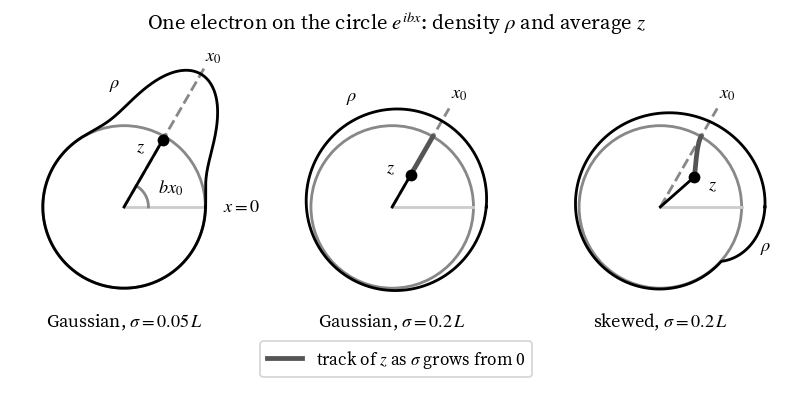

**Exercise.** One electron has density $\rho$, repeated with period $L$ and drawn outward from a grey unit circle. Before repetition, its mean is $x_0$ and its standard deviation $\sigma$. With $b=2\pi/L$, the black dot is the average $z=\int_0^L\rho\,e^{ibx}dx$.

1. Find $x_0/L$ from the left dot.
2. Compare the left and middle dots. Which property of $z$ records position, and which records width?
3. For a Gaussian, $z=e^{ibx_0}e^{-b^2\sigma^2/2}$. Apply this formula to the right dot. How far off are the resulting mean and width?

**Solution.**

1. The dot's direction is $60^\circ$ from $x=0$, so $x_0/L=60/360=1/6$.

2. Broadening moves the dot inward along the same radius. The angle records position; the length records width, because spread-out unit vectors partly cancel.

3. The right dot lies at about $41^\circ$, with $|z|\approx0.56$. The formula gives a mean of $(41/360)L\approx0.114L$, about $0.05L$ below the true $L/6$. The width comes out as
$$\frac{L}{2\pi}\sqrt{-2\ln0.56}\approx0.17L,$$
instead of $0.2L$.

The long counterclockwise tail explains the angle. In $x_0$, remote parts of the tail count in proportion to their distance; on the circle, they contribute only vectors of unit length, whose directions wrap round. Asymmetry therefore enters the phase as a false displacement.